# The Lévy-Leblond equation: g = 2 without relativity

## Statement

Let $(2mE-p^2)\,\mathbb 1$ be the product $\tilde\theta\,\theta$ of two operators that are both of first order in energy and momentum, with constant square matrices as coefficients. Then the wave equation $\theta\Psi=0$ needs at least four components. With four it is equivalent to the **Lévy-Leblond equation**

$$E\varphi=(\boldsymbol\sigma\cdot\mathbf p)\chi,\qquad(\boldsymbol\sigma\cdot\mathbf p)\varphi=2m\chi,\tag{1}$$

where $\varphi$ and $\chi$ are two-component spinors. It is Galilei covariant and describes spin 1/2. Minimal coupling to an electromagnetic field turns it into the Pauli equation

$$i\hbar\frac{\partial\varphi}{\partial t}=\left[\frac{(\mathbf p-q\mathbf A)^2}{2m}+q\Phi-\frac{q\hbar}{2m}\boldsymbol\sigma\cdot\mathbf B\right]\varphi.\tag{2}$$

The spin term has $g=2$, and there is no spin–orbit term and no Darwin term. For electrons that obey (2) and interact through spin-independent forces, the spin resonance in a uniform field $B_0$ lies at the angular frequency $eB_0/m$, whatever the crystal potential and the band mass.

Problems 1 to 5 prove the statements on one particle, Problems 6 and 7 derive the resonance, and Problem 8 applies it to a model of lithium metal.

**Conventions.** Units are SI. The particle has mass $m>0$ and charge $q$; for the electron $q=-e$ with $e>0$, and $\mu_B=e\hbar/2m$. The operators are $E=i\hbar\,\partial_t$ and $\mathbf p=-i\hbar\nabla$. The fields $\mathbf B=\nabla\times\mathbf A$ and $\boldsymbol{\mathcal E}=-\nabla\Phi-\partial_t\mathbf A$ are smooth, classical and prescribed. The $g$ factor is defined by writing the spin energy as $-\boldsymbol\mu\cdot\mathbf B$ with $\boldsymbol\mu=g(q/2m)\mathbf S$. Repeated Cartesian indices are summed. The Pauli matrices obey $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$, so that

$$(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)\tag{3}$$

for vectors that commute with $\boldsymbol\sigma$. They need not commute with each other if the order of the factors is kept.

## Problem 1. Linearisation needs four components

Let $\theta=EK_0+p_iK_i+2mK_4$ with constant complex $d\times d$ matrices $K$. Suppose that an operator $\tilde\theta$ of the same form satisfies

$$\tilde\theta\,\theta=(2mE-p^2)\,\mathbb 1,\tag{4}$$

so that each component of a solution of $\theta\Psi=0$ obeys the free Schrödinger equation. Show that $d\ge4$. Show also that for $d=4$ the equation $\theta\Psi=0$ is (1), up to constant invertible recombinations of the components and of the equations.

**Solution.** The operators $E$ and $p_i$ commute, so (4) is an identity between polynomials. Put $u=2m$. The terms of degree two, one and zero in $(E,\mathbf p)$ carry the factors $1$, $u$ and $u^2$ and must match separately. Hence (4) stays true when $u$ is treated as a fifth variable, with $Eu-p^2$ on the right.

Take an arbitrary constant speed $w$, which serves to equalise dimensions, and define

$$x_i=p_i,\qquad x_4=\frac i2\left(\frac Ew+uw\right),\qquad x_5=\frac12\left(\frac Ew-uw\right).$$

Then $\sum_{a=1}^5x_a^2=p^2-Eu$. Write $\theta=\sum_ax_aL_a$ and $\tilde\theta=-\sum_ax_a\tilde L_a$. Comparison of coefficients in (4) gives

$$\tilde L_aL_b+\tilde L_bL_a=2\delta_{ab}.$$

The case $a=b=5$ gives $\tilde L_5=L_5^{-1}$. Define $\Gamma_a=L_5^{-1}L_a$ for $a=1,\dots,4$. The cases with $b=5$ give $\tilde L_a=-\Gamma_aL_5^{-1}$, and the remaining ones become

$$\Gamma_a\Gamma_b+\Gamma_b\Gamma_a=-2\delta_{ab},\qquad a,b=1,\dots,4.\tag{5}$$

Consider the 16 ordered products of distinct $\Gamma_a$, with the unit matrix counted as the empty product. A product of two or four factors anticommutes with each of its factors. A product of one or three factors anticommutes with a $\Gamma_a$ that it does not contain. A matrix that anticommutes with an invertible matrix has zero trace, so all these products except the unit matrix are traceless.

By (5), the square of each product is $\pm\mathbb 1$, and two different products multiply to a traceless one, up to sign. Multiply a vanishing linear combination of the products by any one of them and take the trace: the coefficient of that product must vanish. The 16 products are therefore linearly independent, which requires $d^2\ge16$, that is $d\ge4$.

For $d=4$ the products form a basis of all $4\times4$ matrices, with a multiplication table fixed by (5). Two sets of $\Gamma_a$ are thus related by an automorphism of the full matrix algebra, and by the Skolem–Noether theorem this is a similarity transformation. Since $\theta=L_5\left(x_5+\sum_{a=1}^4x_a\Gamma_a\right)$, any two admissible operators are related by $\theta_2=P\theta_1Q$ with constant invertible $P$ and $Q$.

It remains to exhibit one of them. In $2\times2$ blocks take

$$\theta(E,\mathbf p)=\begin{pmatrix}E&-\boldsymbol\sigma\cdot\mathbf p\\-\boldsymbol\sigma\cdot\mathbf p&2m\end{pmatrix},\qquad\tilde\theta=\begin{pmatrix}2m&\boldsymbol\sigma\cdot\mathbf p\\\boldsymbol\sigma\cdot\mathbf p&E\end{pmatrix}.\tag{6}$$

By (3), $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, so (4) holds. With $\Psi=(\varphi,\chi)^{\mathsf T}$ the equation $\theta\Psi=0$ is (1).

The second equation of (1) has no time derivative and fixes $\chi$ in terms of $\varphi$. For each momentum there are therefore two independent plane waves, both with the energy $p^2/2m$.

## Problem 2. Galilei covariance and spin 1/2

Show that translations, rotations and boosts map solutions of (1) to solutions, and that the spin is 1/2. For the boost $\mathbf r'=\mathbf r+\mathbf vt$, which adds the velocity $\mathbf v$ to the particle, show that the transformed solution is

$$\Psi'(\mathbf r',t)=e^{if}\Lambda\,\Psi(\mathbf r,t),\qquad\Lambda=\begin{pmatrix}1&0\\\tfrac12\boldsymbol\sigma\cdot\mathbf v&1\end{pmatrix},\tag{7}$$

with $\hbar f=m\mathbf v\cdot\mathbf r'-\tfrac12mv^2t$.

**Solution.** The coefficients of (1) are constant, so translations in space and time preserve it.

For a rotation $R$ by the angle $\alpha$ about the unit vector $\hat{\mathbf n}$, the matrix $U=\exp(-i\alpha\,\hat{\mathbf n}\cdot\boldsymbol\sigma/2)$ satisfies $U^\dagger(\boldsymbol\sigma\cdot R\mathbf p)U=\boldsymbol\sigma\cdot\mathbf p$. The spinors $U\varphi(R^{-1}\mathbf r,t)$ and $U\chi(R^{-1}\mathbf r,t)$ then solve (1). To first order in $\alpha$ each spinor is multiplied by $1-i\alpha\,\hat{\mathbf n}\cdot\mathbf J/\hbar$, where

$$\mathbf J=\mathbf r\times\mathbf p+\mathbf S,\qquad\mathbf S=\frac\hbar2\boldsymbol\sigma.$$

The independent spinor $\varphi$ thus carries $S^2=\tfrac34\hbar^2$, which is spin 1/2.

For the boost, let the derivatives with respect to $t$ and $\mathbf r'$ act on $e^{if}\Psi(\mathbf r'-\mathbf vt,t)$. Moving the phase factor to the left replaces the energy and momentum operators by

$$E'=E+\mathbf v\cdot\mathbf p+\tfrac12mv^2,\qquad\mathbf p'=\mathbf p+m\mathbf v,\tag{8}$$

where $E$ and $\mathbf p$ act on $\Psi(\mathbf r,t)$. Call the two rows of $\theta\Psi$

$$Z_1=E\varphi-(\boldsymbol\sigma\cdot\mathbf p)\chi,\qquad Z_2=2m\chi-(\boldsymbol\sigma\cdot\mathbf p)\varphi.$$

The lower row of $\theta(E',\mathbf p')\Lambda\Psi$ is

$$2m\left(\chi+\tfrac12\boldsymbol\sigma\cdot\mathbf v\,\varphi\right)-\boldsymbol\sigma\cdot(\mathbf p+m\mathbf v)\varphi=Z_2.$$

In the upper row the terms in $mv^2$ cancel, because $(\boldsymbol\sigma\cdot\mathbf v)^2=v^2$. What remains is

$$Z_1+\left[\mathbf v\cdot\mathbf p-\tfrac12(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\mathbf v)\right]\varphi-m(\boldsymbol\sigma\cdot\mathbf v)\chi.$$

By (3) the bracket equals $\tfrac12(\boldsymbol\sigma\cdot\mathbf v)(\boldsymbol\sigma\cdot\mathbf p)$, so the upper row is $Z_1-\tfrac12(\boldsymbol\sigma\cdot\mathbf v)Z_2$. Both rows vanish when $Z_1=Z_2=0$. In matrix form the result reads

$$\Lambda^\dagger\,\theta(E',\mathbf p')\,\Lambda=\theta(E,\mathbf p).\tag{9}$$

Translations, rotations and boosts generate the Galilei group, so (1) is covariant. Under a boost $\varphi$ acquires a phase and no admixture of $\chi$, so the density $\varphi^\dagger\varphi$ is a scalar.

## Problem 3. Minimal coupling gives the Pauli equation

Replace $E$ by $\varepsilon=E-q\Phi$ and $\mathbf p$ by $\boldsymbol\pi=\mathbf p-q\mathbf A$ in (1). Show that $\varphi$ obeys (2), that $g=2$, and that neither a spin–orbit term, proportional to $\boldsymbol\sigma\cdot(\boldsymbol{\mathcal E}\times\boldsymbol\pi)$, nor a Darwin term, proportional to $\nabla\cdot\boldsymbol{\mathcal E}$, appears.

**Solution.** The coupled equations are

$$\varepsilon\varphi=(\boldsymbol\sigma\cdot\boldsymbol\pi)\chi,\qquad(\boldsymbol\sigma\cdot\boldsymbol\pi)\varphi=2m\chi.\tag{10}$$

They keep their form under the gauge transformation $\mathbf A\to\mathbf A+\nabla\xi$, $\Phi\to\Phi-\partial_t\xi$, $\Psi\to e^{iq\xi/\hbar}\Psi$. Acting on a test function gives the commutators

$$[\pi_i,\pi_j]=i\hbar q\,\epsilon_{ijk}B_k,\qquad[\varepsilon,\pi_i]=i\hbar q\,\mathcal E_i.$$

The first is equivalent to $\boldsymbol\pi\times\boldsymbol\pi=i\hbar q\mathbf B$. With (3) it yields

$$(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\pi^2-q\hbar\,\boldsymbol\sigma\cdot\mathbf B.\tag{11}$$

Insert $\chi=(\boldsymbol\sigma\cdot\boldsymbol\pi)\varphi/2m$ in the first equation of (10). The result is $\varepsilon\varphi=(\boldsymbol\sigma\cdot\boldsymbol\pi)^2\varphi/2m$, which by (11) is (2). Its spin term is

$$-\frac{q\hbar}{2m}\boldsymbol\sigma\cdot\mathbf B=-2\,\frac q{2m}\,\mathbf S\cdot\mathbf B,$$

so $g=2$. The speed of light has entered at no step.

The electric field would enter through the commutator $[\varepsilon,\pi_i]$. The elimination of $\chi$ does not move $\varepsilon$ past $\boldsymbol\pi$, because the coefficient of $\chi$ in the second equation is the constant $2m$. No expansion was made either, so (2) is equivalent to (10) for fields of any strength and any dependence on space and time. It contains neither of the two terms named.

In particular, for $\mathbf A=0$ the Hamiltonian is a multiple of the unit matrix in spin space. In a central potential the states with the same radial function, orbital quantum number $l\ge1$ and total angular momenta $l\pm\tfrac12$ are then degenerate.

## Problem 4. The same moment follows from the current

Show that (10) conserves the probability $\int\varphi^\dagger\varphi\,d^3r$, with the current density

$$\mathbf j=2\,\mathrm{Re}(\varphi^\dagger\boldsymbol\sigma\chi)=\frac1m\mathrm{Re}(\varphi^\dagger\boldsymbol\pi\varphi)+\frac\hbar{2m}\nabla\times(\varphi^\dagger\boldsymbol\sigma\varphi).\tag{12}$$

For a normalised state that decays exponentially at large distance, show that the magnetic moment of the electric current $q\mathbf j$ has $g=1$ for the orbital motion and $g=2$ for the spin.

**Solution.** Since $\Phi$ is real, the first equation of (10) gives

$$\partial_t(\varphi^\dagger\varphi)=\frac2\hbar\,\mathrm{Im}\left[\varphi^\dagger(\boldsymbol\sigma\cdot\boldsymbol\pi)\chi\right].$$

By the product rule the bracket equals $(\boldsymbol\sigma\cdot\boldsymbol\pi\,\varphi)^\dagger\chi-i\hbar\nabla\cdot(\varphi^\dagger\boldsymbol\sigma\chi)$. The first term is $2m\chi^\dagger\chi$, which is real and drops out. Hence $\partial_t(\varphi^\dagger\varphi)+\nabla\cdot\mathbf j=0$ with the first form of (12).

Eliminating $\chi$ gives

$$mj_i=\mathrm{Re}(\varphi^\dagger\sigma_i\sigma_j\pi_j\varphi)=\mathrm{Re}(\varphi^\dagger\pi_i\varphi)+\epsilon_{ijk}\,\mathrm{Re}(i\varphi^\dagger\sigma_k\pi_j\varphi).$$

In the last term the vector potential contributes nothing, because $\varphi^\dagger\sigma_k\varphi$ is real. The derivative contributes $\tfrac12\hbar\,\epsilon_{ijk}\partial_j(\varphi^\dagger\sigma_k\varphi)$. This is the second form of (12).

The magnetic moment is $\tfrac12q\int\mathbf r\times\mathbf j\,d^3r$. For an exponentially decaying vector field $\mathbf s$, integration by parts gives $\int\mathbf r\times(\nabla\times\mathbf s)\,d^3r=2\int\mathbf s\,d^3r$. With $\mathbf s=\varphi^\dagger\boldsymbol\sigma\varphi$, whose integral is $2\langle\mathbf S\rangle/\hbar$, the moment becomes

$$\frac q{2m}\left(\langle\mathbf r\times\boldsymbol\pi\rangle+2\langle\mathbf S\rangle\right).$$

The spin moment of Problem 3 is thus the moment of the circulating part of the current (12).

## Problem 5. Which premise fixes g

Let the potentials transform under a boost as $\mathbf A'(\mathbf r',t)=\mathbf A(\mathbf r,t)$ and $\Phi'(\mathbf r',t)=\Phi(\mathbf r,t)+\mathbf v\cdot\mathbf A(\mathbf r,t)$. Show that (10) is Galilei covariant. Show further that it stays covariant and gauge invariant when

$$X=\kappa\,\frac{q\hbar}{2m}\boldsymbol\sigma\cdot\mathbf B$$

is added to the upper left block of $\theta$, with any real constant $\kappa$, and that then $g=2(1+\kappa)$.

**Solution.** Combining (8) with the transformation of the potentials gives

$$\varepsilon'=\varepsilon+\mathbf v\cdot\boldsymbol\pi+\tfrac12mv^2,\qquad\boldsymbol\pi'=\boldsymbol\pi+m\mathbf v.$$

These relations have the form of (8). The proof of (9) did not interchange $E$ with a component of $\mathbf p$, or two components of $\mathbf p$ with each other. It therefore holds with $\varepsilon$ and $\boldsymbol\pi$ in their place. Under rotations $\mathbf A$ turns as a vector, like $\mathbf p$, and the argument of Problem 2 applies unchanged.

From $\mathbf A'=\mathbf A$ follows $\mathbf B'=\mathbf B$. Block multiplication with (7) gives

$$\Lambda^\dagger\begin{pmatrix}X&0\\0&0\end{pmatrix}\Lambda=\begin{pmatrix}X&0\\0&0\end{pmatrix},$$

so the added term respects (9). It is also invariant under joint rotations of spin and field, and it is gauge invariant because $\mathbf B$ is.

The first equation of (10) becomes $(\varepsilon+X)\varphi=(\boldsymbol\sigma\cdot\boldsymbol\pi)\chi$. Eliminating $\chi$ multiplies the spin term of (2) by $1+\kappa$, which gives $g=2(1+\kappa)$.

Galilei covariance and gauge invariance therefore leave $g$ open. The value 2 follows from the further premise that the *first-order* equation is minimally coupled, which means $\kappa=0$. Minimal coupling of the second-order equation $E\varphi=p^2\varphi/2m$ gives no spin term and corresponds to $\kappa=-1$.

## Problem 6. Spin resonance of many electrons

Let $N$ electrons have the one-particle Hamiltonian of (2) in a spatially uniform field $\mathbf B(t)$. Let the crystal potential and the interaction between the electrons be contained in a spin-independent function $V(\mathbf r_1,\dots,\mathbf r_N)$, symmetric in its arguments. Show that the total spin $\mathbf S=\sum_k\hbar\boldsymbol\sigma_k/2$ obeys

$$\frac{d\langle\mathbf S\rangle}{dt}=\gamma\,\mathbf B\times\langle\mathbf S\rangle,\qquad\gamma=\frac em,\tag{13}$$

for every such $V$, and that in a static field $B_0\hat{\mathbf z}$ it resonates at $\omega_s=\gamma B_0$.

**Solution.** With $q=-e$ the Hamiltonian is

$$H=H_{\rm orb}+\gamma\,\mathbf B\cdot\mathbf S,\qquad H_{\rm orb}=\sum_k\frac{[\mathbf p_k+e\mathbf A(\mathbf r_k,t)]^2}{2m}+V.$$

By Problem 3 there is no spin–orbit term, so $H_{\rm orb}$ contains no spin operator and commutes with $\mathbf S$. Since $\mathbf S$ is symmetric under exchange of electrons, it maps antisymmetric states to antisymmetric states, and the argument respects the Pauli principle. From $[S_j,S_i]=i\hbar\,\epsilon_{jik}S_k$ follows

$$\frac i\hbar[H,S_i]=\gamma\,\epsilon_{ijk}B_jS_k,$$

and the expectation value of this equation is (13).

In the static field the operators $S_\pm=S_x\pm iS_y$ satisfy

$$[H,S_\pm]=\pm\hbar\omega_sS_\pm,\qquad\hbar\omega_s=2\mu_BB_0.$$

Applied to an energy eigenstate, $S_\pm$ gives either zero or an eigenstate whose energy differs by $\pm\hbar\omega_s$. A uniform transverse magnetic field couples to the spins through $S_+$ and $S_-$. Every spin transition that it drives in first order therefore has the frequency $\omega_s$.

The mass in $\gamma$ is the mass $m$ of (1). A band mass $m^*$ is a property of the spectrum of $H_{\rm orb}$, which has dropped out of (13). It does enter the orbital motion: for a band $\hbar^2k^2/2m^*$ the semiclassical equation $\hbar\dot{\mathbf k}=-e(\hbar\mathbf k/m^*)\times\mathbf B$ gives the cyclotron frequency $\omega_c=eB_0/m^*$. Hence $\omega_s/\omega_c=m^*/m$.

## Problem 7. The resonance line

Apply the field $\mathbf B=B_0\hat{\mathbf z}+B_1(\hat{\mathbf x}\cos\omega t+\hat{\mathbf y}\sin\omega t)$. The spin magnetisation $\mathbf M$ is $-\gamma\langle\mathbf S\rangle$ per unit volume. Equation (13) conserves its length, so relaxation has to be added as a separate premise: let $\mathbf M$ relax to its equilibrium value $M_0\hat{\mathbf z}$ with a single time $\tau$,

$$\frac{d\mathbf M}{dt}=\gamma\,\mathbf B\times\mathbf M-\frac{\mathbf M-M_0\hat{\mathbf z}}\tau.\tag{14}$$

Show that in the steady state the spins absorb the power per unit volume

$$W=\frac{\omega B_1M_0\,\omega_1\tau}{1+\delta^2\tau^2+\omega_1^2\tau^2},\qquad\omega_1=\gamma B_1,\quad\delta=\omega_s-\omega,\tag{15}$$

and find the centre and width of the line.

**Solution.** Use axes that rotate about $\hat{\mathbf z}$ with the transverse field, which then points along $x$. In these axes $\gamma\mathbf B$ in (14) is replaced by the constant vector $(\omega_1,0,\delta)$. The difference of two solutions precesses and decays as $e^{-t/\tau}$, so every solution approaches the stationary one. This satisfies

$$M_x=-\delta\tau M_y,\qquad M_y=\delta\tau M_x-\omega_1\tau M_z,\qquad M_z=M_0+\omega_1\tau M_y.$$

Inserting the first and third equations in the second gives

$$M_y=-\frac{\omega_1\tau\,M_0}{1+\delta^2\tau^2+\omega_1^2\tau^2}.$$

The spin energy per unit volume is $-\mathbf M\cdot\mathbf B$, so the field supplies the power $-\mathbf M\cdot d\mathbf B/dt$. The vector $d\mathbf B/dt$ has the length $\omega B_1$ and points along the rotating $y$ axis. Thus $W=-\omega B_1M_y$, which is (15).

At fixed $\omega$ the ratio $W/M_0$ is a Lorentzian in $B_0$. Its centre and its half width at half maximum are

$$B_{\rm res}=\frac{m\omega}e,\qquad\Delta B=\frac{\sqrt{1+\omega_1^2\tau^2}}{\gamma\tau}.\tag{16}$$

The centre depends on neither $\tau$ nor $B_1$.

## Problem 8. Conduction electron resonance in a model of lithium metal

Model lithium metal by the following assumptions; the results are those of the model.

- A cubic cell of assumed edge $\ell$ = 0.35 nm holds two atoms, each of which gives one conduction electron.
- The electrons are independent and fill a parabolic band of assumed mass $m^*$ = 1.3 $m$. The temperature is zero, and the density of states is taken as smooth, without Landau quantisation.
- The spin relaxation time has the assumed value $\tau$ = 100 ns.
- The magnetic field is uniform throughout the sample.

The transverse field rotates at $\nu=\omega/2\pi$ = 9.5 GHz and has the amplitude $B_1$ = 0.005 mT. Find the resonance field, the line width, the equilibrium spin polarisation and the power absorbed by the spins at resonance. Find also how far a term $X$ of Problem 5 moves the line.

**Solution.** *Position.* The model meets the premises of Problem 6. For $g=2$ the ratio of frequency to field is $\gamma/2\pi$ = 27.99 GHz/T, and (16) gives $B_{\rm res}$ = 339.4 mT. The spin splitting there is $\hbar\omega_s$ = 0.0393 meV. The cyclotron condition $\omega_c=\omega$ is met at the higher field $m^*\omega/e$ = 441.2 mT.

*Width.* The drive has $\omega_1\tau$ = 0.0879, so that (16) gives $\Delta B$ = 0.0571 mT.

*Polarisation.* The electron density is $n_e=2/\ell^3$ = 4.66 × 10²² cm⁻³. Filling a sphere in $\mathbf k$ space with two electrons per orbital state gives the zero-field Fermi energy

$$E_F=\frac{\hbar^2(3\pi^2n_e)^{2/3}}{2m^*},$$

which is 3.63 eV. In the field, let $n_e(1\pm\zeta)/2$ be the densities of electrons with the magnetic moment parallel and antiparallel to it. Their highest occupied levels lie at $E_F(1\pm\zeta)^{2/3}\mp\mu_BB_0$. In equilibrium these are equal, so

$$E_F\left[(1+\zeta)^{2/3}-(1-\zeta)^{2/3}\right]=\hbar\omega_s.$$

To first order in $\zeta$ the bracket is $4\zeta/3$, and therefore

$$\zeta=\frac{3\hbar\omega_s}{4E_F},\qquad M_0=n_e\mu_B\zeta.\tag{17}$$

At resonance $\zeta$ = 8.11 × 10⁻⁶ and $M_0$ = 3.51 A/m.

*Absorption.* With $\delta=0$ and $M_0$ from (17), equation (15) gives $W$ = 0.0913 W/cm³.

*Shift by a non-minimal term.* The term $X$ replaces $\gamma$ by $(1+\kappa)\gamma$ and moves the centre to $B_{\rm res}/(1+\kappa)$. Choosing $\kappa$ = 0.00116, so that $2(1+\kappa)$ equals the free-electron constant $g_e$ = 2.00232, lowers the resonance field by 0.393 mT. This is 6.9 times the half width found above, so the line of the model distinguishes this coupling from the minimal one.

The plot below shows the absorbed power (15) against $B_0$ for $\kappa=0$ and for $\kappa$ = 0.00116, at $\nu$ = 9.5 GHz, $B_1$ = 0.005 mT and $\tau$ = 100 ns, with $M_0$ held at 3.51 A/m. The two Lorentzians have almost the same height and half width, but their centres lie 0.393 mT apart, so they overlap only in their wings.

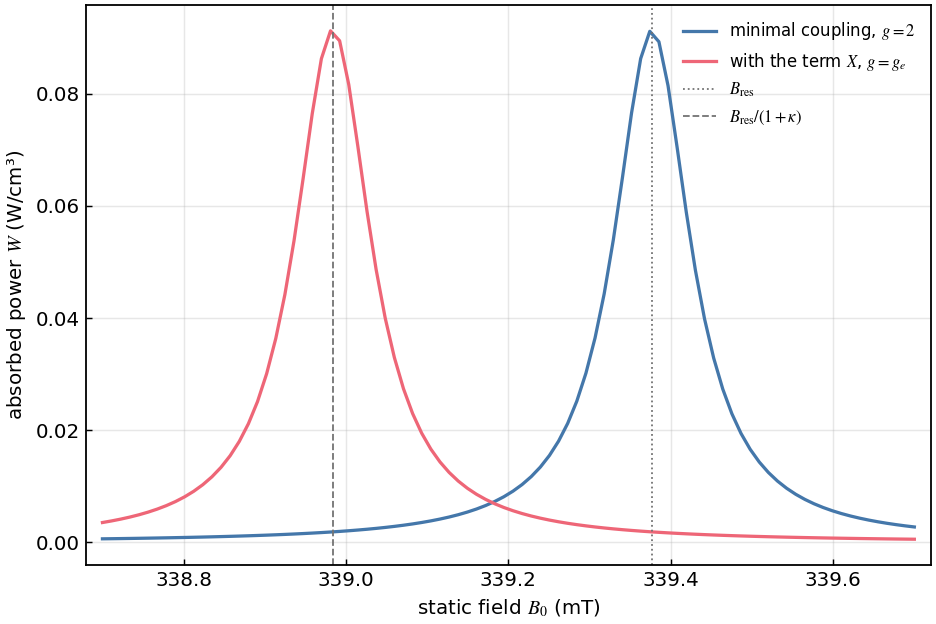

The assumed $\ell$ and $m^*$ enter the strength of the line through (17), and the assumed $\tau$ enters its strength and width through (15) and (16). None of the three enters its position. With minimal coupling the conduction electrons of the model resonate at $B_{\rm res}=2\pi m\nu/e$ = 339.4 mT, which corresponds to $g=2$.